# Optimum junction resistance and minimum NEP of a zero-bias Schottky detector

**The result.** A Schottky diode without dc bias detects a signal of angular frequency $\omega$. If the matching is lossless, the noise is Johnson noise and $R_s\ll R_j$, the noise-equivalent power is least at

$$R_j=R_{\rm opt}=\frac{1}{\omega^2C_j^2R_s},\qquad \mathrm{NEP}_{\min}=8n\,\frac{kT}{q}\,\omega C_j\sqrt{kTR_s}.$$

The comments below take the phrases of the usual short derivation in turn and supply the steps between them.

## Comments on the premises

**"Consider the diode equivalent circuit."** The series resistance $R_s$ leads to a junction. The junction is a conduction path in parallel with a capacitance, whose zero-bias value is $C_j$. With junction voltage $v$, the conduction current is

$$i(v)=I_s\left(e^{v/U}-1\right),\qquad U=\frac{nkT}{q},$$

where $n$ is the ideality factor, $q$ the elementary charge and $k$ the Boltzmann constant. The current is taken to follow the instantaneous voltage, also at $\omega$. The whole diode is at temperature $T$.

**"The junction resistance is $R_j$."** It is the inverse slope of $i(v)$ at the operating point $v=0$:

$$\frac{1}{R_j}=\left.\frac{di}{dv}\right|_{0}=\frac{I_s}{U},\qquad R_j=\frac{nkT}{qI_s}.$$

**"Optimise $R_j$."** The quantity that varies is $I_s$, and $R_j$ varies with it. The values of $n$, $T$, $C_j$, $R_s$ and $\omega$ stay fixed.

**"Lossless matching."** For each value of $R_j$ the matching network is retuned so that the diode absorbs the full available power $P$ of the source. None of $P$ is lost in the network. Part of it is still lost inside the diode, in $R_s$, and this part creates the optimum.

**"NEP."** The output is the dc voltage at open terminals. The voltage responsivity $\beta$ is the magnitude of this voltage divided by $P$. With $S_V$ the one-sided spectral density of the output noise voltage,

$$\mathrm{NEP}=\frac{\sqrt{S_V}}{\beta}.$$

In a bandwidth of 1 Hz, this is the constant input power whose dc output equals the rms noise voltage.

## Comments on the rectified voltage

**"The diode is a square-law detector."** Let the junction voltage have amplitude $V_1\ll U$ at $\omega$. In the periodic steady state write

$$v(t)=V_0+V_1\cos\omega t+w(t),$$

where $w$ contains the harmonics from $2\omega$ upward. The lowest nonlinear terms of the circuit are quadratic, so $V_0$ and $w$ are of order $V_1^2$. The conduction current expands as

$$i=\frac{1}{R_j}\left(v+\frac{v^2}{2U}+\frac{v^3}{6U^2}+\dots\right).$$

Now average over one period, term by term:

- The linear term gives $V_0$, because the cosine and $w$ have zero mean.
- The quadratic term gives $V_1^2/(4U)$, because $\langle\cos^2\omega t\rangle=\tfrac12$. The product of $V_1\cos\omega t$ with $w$ averages to zero, since $w$ has no component at $\omega$. What remains is of order $V_1^4$.
- In the cubic term $\langle\cos^3\omega t\rangle=0$, and the rest is of order $V_1^4$.

**"No dc current flows."** At open output terminals the mean total current is zero. This current has a conductive and a capacitive part. The capacitive part is $dQ/dt$. Its mean over a period is the net change of $Q$ divided by the period, which vanishes because $Q$ is periodic. This holds for a voltage-dependent capacitance too. The mean conduction current is therefore zero by itself:

$$V_0+\frac{V_1^2}{4U}=0,\qquad V_0=-\frac{V_1^2}{4U}.$$

The minus sign says that the junction biases itself in reverse until the excess forward current of the positive half-cycles is cancelled. Since no mean current crosses $R_s$, the full $V_0$ appears at the terminals.

## Comments on the absorbed power

**"The series resistance reduces the responsivity."** To leading order the power follows from the linear circuit. The current phasor through $R_s$ is

$$I_1=V_1\left(\frac1{R_j}+j\omega C_j\right).$$

With peak amplitudes, the powers in the two resistances are

$$P_j=\frac{V_1^2}{2R_j},\qquad P_s=\frac{R_s|I_1|^2}{2}=\frac{R_sV_1^2}{2}\left(\frac{1}{R_j^2}+\omega^2C_j^2\right).$$

Their sum is the available power:

$$P=\frac{V_1^2}{2R_j}\,D,\qquad D=1+\frac{R_s}{R_j}+\omega^2C_j^2R_sR_j.$$

Dividing $|V_0|$ by $P$ removes $V_1$:

$$\beta=\frac{V_1^2/(4U)}{V_1^2D/(2R_j)}=\frac{R_j}{2U\,D}.$$

The factor $\tfrac12$ comes from $\tfrac14$ in the rectified voltage and $\tfrac12$ in the power. Both refer to the peak amplitude $V_1$.

## Comments on the noise

**"Johnson noise only."** The noise is evaluated without signal. The unbiased diode is then in thermal equilibrium, and the Nyquist theorem applies to its terminals. For an output frequency $f_v$ with $hf_v\ll kT$ and $2\pi f_vC_jR_j\ll1$, the real part of the impedance is $R_j+R_s$, so

$$S_V=4kT(R_j+R_s).$$

**"Where is the ideality factor?"** It enters the noise through $R_j$ and nowhere else. One might instead count two opposing currents $I_s$, each with full shot noise $2qI_s$. Their sum is

$$4qI_s=\frac{4nkT}{R_j},$$

whereas equilibrium requires the current noise density $4kT/R_j$ for the junction. The two agree for $n=1$. For $n\neq1$ the count contradicts the Nyquist theorem and is not used here.

**"What if the output is loaded?"** A noiseless load divides the signal voltage and the noise voltage by the same factor at low output frequency. The ratio $\sqrt{S_V}/\beta$, and with it the NEP, is unchanged.

## Comments on the minimum

**"Since $R_s\ll R_j$, the NEP simplifies."** Before any simplification,

$$\mathrm{NEP}=\frac{4U\sqrt{kT(R_j+R_s)}}{R_j}\left(1+\frac{R_s}{R_j}+\omega^2C_j^2R_sR_j\right).$$

Two terms are dropped: $R_s$ beside $R_j$ under the root, and $R_s/R_j$ beside 1 in the bracket. The third term of the bracket must stay, although it also contains $R_s$. It can be written as

$$\omega^2C_j^2R_sR_j=\frac{R_s}{R_j}\,(\omega C_jR_j)^2,$$

a small ratio times a factor that may be large. With $a=\omega^2C_j^2R_s$ the result is

$$\mathrm{NEP}=4U\sqrt{kT}\left(\frac{1}{\sqrt{R_j}}+a\sqrt{R_j}\right).$$

The first term falls with $R_j$, because the responsivity of the junction grows as $R_j$ and the noise voltage as $\sqrt{R_j}$. The second term rises, because a larger $R_j$ leaves a larger share of the power in $R_s$.

**"Differentiation gives the minimum."** Completing a square gives the same answer and shows that the minimum is global:

$$\frac{1}{\sqrt{R_j}}+a\sqrt{R_j}=2\sqrt a+\left(R_j^{-1/4}-\sqrt a\,R_j^{1/4}\right)^2.$$

The square is nonnegative. It vanishes when $R_j^{1/2}=1/\sqrt a$, that is, at $R_j=1/a$. Hence

$$R_{\rm opt}=\frac{1}{\omega^2C_j^2R_s},\qquad \mathrm{NEP}_{\min}=8U\sqrt{kT\,a}=8n\,\frac{kT}{q}\,\omega C_j\sqrt{kTR_s}.$$

The corresponding saturation current is $I_s=U/R_{\rm opt}=U\omega^2C_j^2R_s$.

**"Is $R_s\ll R_j$ consistent with the optimum?"** Define $x=\omega C_jR_s$. Then

$$\frac{R_s}{R_{\rm opt}}=\omega^2C_j^2R_s^2=x^2.$$

The assumption is therefore a condition on frequency: $x\ll1$, or $\omega\ll1/(R_sC_j)$.

## Comments on what the optimum means

**"Half of the power is lost."** At $R_j=R_{\rm opt}$ the term $\omega^2C_j^2R_sR_j$ equals 1, so $D=2$ when $x^2$ is dropped. The junction resistance and the series resistance then absorb equal powers, and $\beta=R_{\rm opt}/(4U)$. The input impedance tells the same story. From

$$Z=R_s+\frac{R_j}{1+j\omega C_jR_j}$$

and $\omega C_jR_{\rm opt}=1/x$ one obtains

$$\operatorname{Re}Z=R_s\left(1+\frac{1}{1+x^2}\right),$$

which tends to $2R_s$ for small $x$. The junction appears at the input as a second resistance of size $R_s$.

**"How much does a wrong $R_j$ cost?"** Put $R_j=\rho R_{\rm opt}$. The simplified NEP becomes

$$\frac{\mathrm{NEP}}{\mathrm{NEP}_{\min}}=\frac12\left(\sqrt\rho+\frac1{\sqrt\rho}\right)=\cosh\left(\tfrac12\ln\rho\right).$$

The penalty is the same for $\rho$ and $1/\rho$. A junction resistance four times too large or four times too small raises the NEP by the factor $5/4$.

**"What did the dropped terms do?"** Keep both of them and use the same $\rho$. Since $R_s/R_j=x^2/\rho$, the unsimplified NEP divided by $\mathrm{NEP}_{\min}$ is

$$G(\rho)=\frac{\sqrt{\rho+x^2}\,(\rho^2+\rho+x^2)}{2\rho^2}.$$

Its logarithmic derivative vanishes when

$$\frac{1}{2(\rho+x^2)}-\frac2\rho+\frac{2\rho+1}{\rho^2+\rho+x^2}=0.$$

Multiplication by $2\rho(\rho+x^2)(\rho^2+\rho+x^2)$ and collection of powers leave

$$\rho^3-\rho^2-5x^2\rho-4x^4=0.$$

The coefficients change sign once, so by Descartes' rule there is one positive root. $G$ grows without bound for $\rho\to0$ and for $\rho\to\infty$, so this root is the global minimum. Inserting $\rho=1+\delta$ and keeping first order gives $\delta=5x^2$. The corrected optimum is

$$R_j=R_{\rm opt}\left[1+5x^2+O(x^4)\right].$$

For the minimum value, note that

$$G(1)=\sqrt{1+x^2}\left(1+\frac{x^2}{2}\right)=1+x^2+O(x^4).$$

The slope of $G$ at $\rho=1$ and the shift $\delta$ are both of order $x^2$, so the shift alters $G$ in order $x^4$. The corrected minimum is therefore $\mathrm{NEP}_{\min}[1+x^2+O(x^4)]$.

**"Would a smaller diode be better?"** This is a different variation from that of $I_s$. Multiply the junction area by $s$, and suppose that $C_j$ scales as $s$ while $R_s$ and $R_j$ scale as $1/s$. The product $\omega^2C_j^2R_sR_j$ and the ratio $R_s/R_j$ do not change, so an optimised diode stays optimised. The NEP scales as $1/\sqrt{R_j}$, that is, as $\sqrt s$. Under these scaling premises and with lossless matching, a smaller area lowers the NEP.

## Numerical illustration

Take a model silicide–silicon Schottky diode with $C_j=$ 20 fF at 60 GHz and 300 K. The series resistance is assumed to be 10 Ω and the ideality factor is assumed to be 1.1. The results belong to this model.

**Check the condition first.** The capacitive susceptance is $\omega C_j=$ 0.00754 S, so $x=\omega C_jR_s=$ 0.0754. Then $x^2=$ 0.00568, which is the ratio $R_s/R_{\rm opt}$.

**Then evaluate the optimum.** With $U=nkT/q=$ 28.4 mV:

| Quantity | Formula | Value |
|---|---|---|
| Optimum junction resistance | $1/(\omega^2C_j^2R_s)$ | 1760 Ω |
| Saturation current | $U/R_{\rm opt}$ | 0.0162 mA |
| Responsivity | $R_{\rm opt}/(4U)$ | 1.55 × 10⁴ V/W |
| Noise voltage in 1 Hz | $\sqrt{4kTR_{\rm opt}\cdot1\ \text{Hz}}$ | 5.40 nV |
| Minimum NEP | $8U\omega C_j\sqrt{kTR_s}$ | 0.349 pW Hz$^{-1/2}$ |

The last entry equals the noise voltage divided by the responsivity.

**Check the neglected terms.** The positive root of the cubic is $\rho=$ 1.028. The minimum of the unsimplified NEP lies 0.56 percent above the value in the table.

The simplified and unsimplified NEP nearly coincide around the minimum and separate towards small $R_j$, where the dropped terms raise the unsimplified curve. Both are plotted against $R_j$ for the model diode, with $C_j=$ 20 fF, $R_s=$ 10 Ω and $n=$ 1.1 held fixed at 60 GHz and 300 K. The vertical line marks $R_{\rm opt}$.

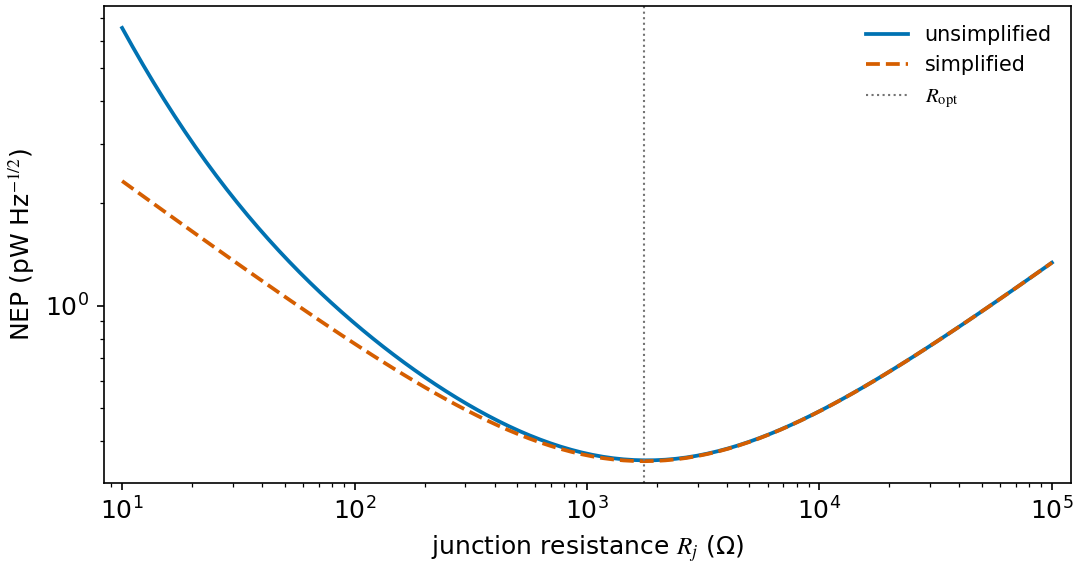

**Check the small-signal premise.** When the input power equals the NEP in 1 Hz, $|V_0|$ equals the noise voltage. The junction amplitude is then $V_1=\sqrt{4U|V_0|}=$ 0.0248 mV, and $V_1/U=$ 8.71 × 10⁻⁴, which is less than one hundredth. For this model diode the minimum noise-equivalent power is thus 0.349 pW Hz$^{-1/2}$, reached at a junction resistance of 1760 Ω.